# Restore time of a DDR4 cell, inferred from idle-time readings

**Data.** These readings are made for the exercise and rounded as data are. I cut the restore phase of a model DDR4 cell at three set times and note the longest idle time $T$ after which the cell still reads correctly.

| Restore time $t$ (ns) | Idle time $T$ (ms) |
|---|---|
| 6 | $T_1$ = 59.8 |
| 12 | $T_2$ = 101.9 |
| 18 | $T_3$ = 114.5 |

With $t$ set to 12 ns, one whole refresh occupies the row for $B$ = 32.0 ns. The standard uncertainties are $\sigma_T$ = 0.3 ms for each idle time and $\sigma_B$ = 0.3 ns. I take all four errors as independent and the set times as free of error.

**Wanted.** The restore time constant $\tau$, the fixed overhead $t_0$ per refresh, and the restore time $t^*$ that makes the refresh duty least.

## Model

The restore phase brings the cell to $V_s = V_1 - D\,e^{-t/\tau}$, with $D>0$. A constant leakage current $I$ then discharges the capacitance $C$ until the voltage reaches $V_{\min}$, the lowest that reads correctly. I count the idle time from the end of one refresh to the start of the next:

$$T=\frac{C(V_s-V_{\min})}{I}=K\left(a-e^{-t/\tau}\right),\qquad K=\frac{CD}{I},\quad a=\frac{V_1-V_{\min}}{D}.$$

Doubling both $C$ and $I$ changes neither $K$ nor $a$, so the readings cannot fix $C$ and $I$ separately.

## Inversion

The set times are $s$, $2s$ and $3s$, with $s$ = 6 ns. Writing $q=e^{-s/\tau}$ and $u=T_2-T_1$, I get $u=Kq(1-q)$ and $T_3-T_2=Kq^2(1-q)$. Hence

$$q=\frac{T_3-T_2}{u},\qquad \tau=\frac{s}{\ln(1/q)},\qquad K=\frac{u}{q(1-q)},\qquad a=q+\frac{T_1}{K}.$$

The numbers are $q$ = 0.299, $\tau$ = 4.97 ns, $K$ = 201 ms and $a$ = 0.597. The occupied time gives $t_0=B-2s$ = 20 ns.

## Least duty

The duty is $(t_0+t)/(t_0+t+T)$. It rises with the ratio $(t_0+t)/T$, so I minimise that ratio. With $x=t/\tau$ and $x_0=t_0/\tau$, it is proportional to $(x_0+x)/(a-e^{-x})$, whose derivative has the sign of

$$g(x)=a-(1+x_0+x)e^{-x}.$$

Since $g'(x)=(x_0+x)e^{-x}>0$ for $x>0$, $g$ has at most one zero there. It starts at $g(0)=a-1-x_0$ and tends to $a>0$, so a zero exists when $0<a<1+x_0$. At the zero, $a-e^{-x}=(x_0+x)e^{-x}>0$, so the idle time is positive and the point is the minimum.

Setting $y=1+x_0+x$ turns $g=0$ into $-y\,e^{-y}=-a\,e^{-1-x_0}$. Because $y>1$, the branch is $W_{-1}$:

$$\frac{t^*}{\tau}=-1-x_0-W_{-1}\!\left(-a\,e^{-1-x_0}\right).$$

Here $x_0$ = 4.02 and $x^*=t^*/\tau$ = 2.54, so $t^*$ = 12.6 ns. The idle time is then 104 ms and the duty of the row is 3.14 × 10⁻⁷.

Restore time $t$ is varied in the plot of the duty, with $t_0$ = 20 ns, $\tau$ = 4.97 ns, $K$ = 201 ms and $a$ = 0.597 held fixed. The duty falls steeply to its minimum at $t^*$ and rises more gently beyond it. Relative to the minimum, it is 39% higher at $t=s$ but only 5.8% higher at $t=3s$.

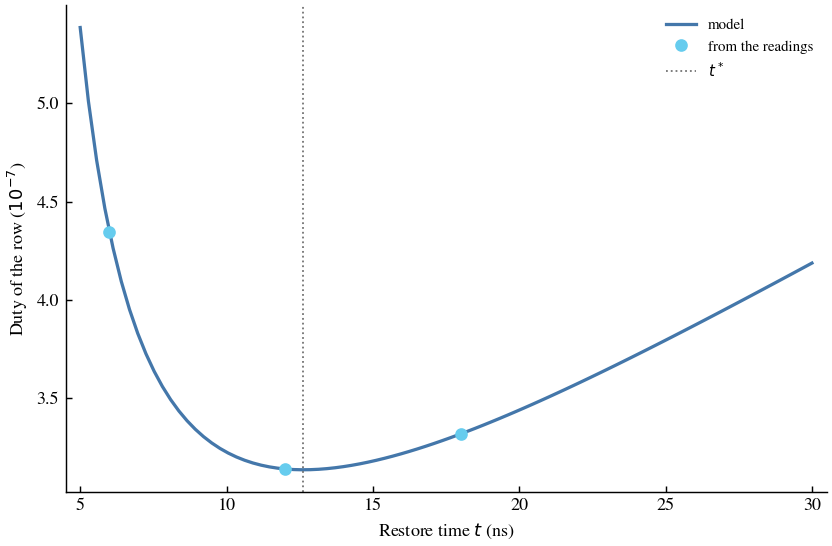

## How the errors carry through

I work to first order in the errors. From the formula for $q$,

$$dq=\frac{q\,dT_1-(1+q)\,dT_2+dT_3}{u},\qquad d\tau=\frac{\tau^2}{s\,q}\,dq.$$

With $r=T_1/u$, the other parameter is $a=q+q(1-q)r$, so

$$da=\left[1+(1-2q)r\right]dq+\frac{q(1-q)}{u}\left[(1+r)\,dT_1-r\,dT_2\right].$$

Differentiating $a=(1+x_0+x^*)e^{-x^*}$ gives $dx^*=(dx_0-e^{x^*}da)/(x_0+x^*)$. With $dx_0=(dt_0-x_0\,d\tau)/\tau$ and $dt^*=x^*d\tau+\tau\,dx^*$,

$$dt^*=\left(x^*-\frac{x_0}{x_0+x^*}\right)d\tau-\frac{\tau e^{x^*}}{x_0+x^*}\,da+\frac{dt_0}{x_0+x^*}.$$

Raising one idle time by $\sigma_T$ shifts the results as follows.

| Raised | $\tau$ (ns) | $a$ | $t^*$ (ns) |
|---|---|---|---|
| $T_1$ | 0.0294 | 0.00697 | −0.0103 |
| $T_2$ | −0.128 | −0.0167 | −0.0857 |
| $T_3$ | 0.0982 | 0.0112 | 0.0816 |

Adding each column in quadrature gives $\sigma_\tau$ = 0.16 ns and $\sigma_a$ = 0.021. The errors of $\tau$ and $a$ come from the same readings and have correlation coefficient 0.986. They enter $dt^*$ with opposite signs and partly cancel: the idle times contribute 0.12 ns to $\sigma_{t^*}$, whereas treating $\tau$ and $a$ as independent would give 0.38 ns.

The overhead has $\sigma_{t_0}=\sigma_B$ and contributes $\sigma_B/(x_0+x^*)$ = 0.046 ns. Its error is independent of the others, so it adds in quadrature.

**Result.**

- $\tau$ = 4.97 ± 0.16 ns
- $t_0$ = 20.0 ± 0.3 ns
- $a$ = 0.597 ± 0.021
- $t^*$ = 12.62 ± 0.13 ns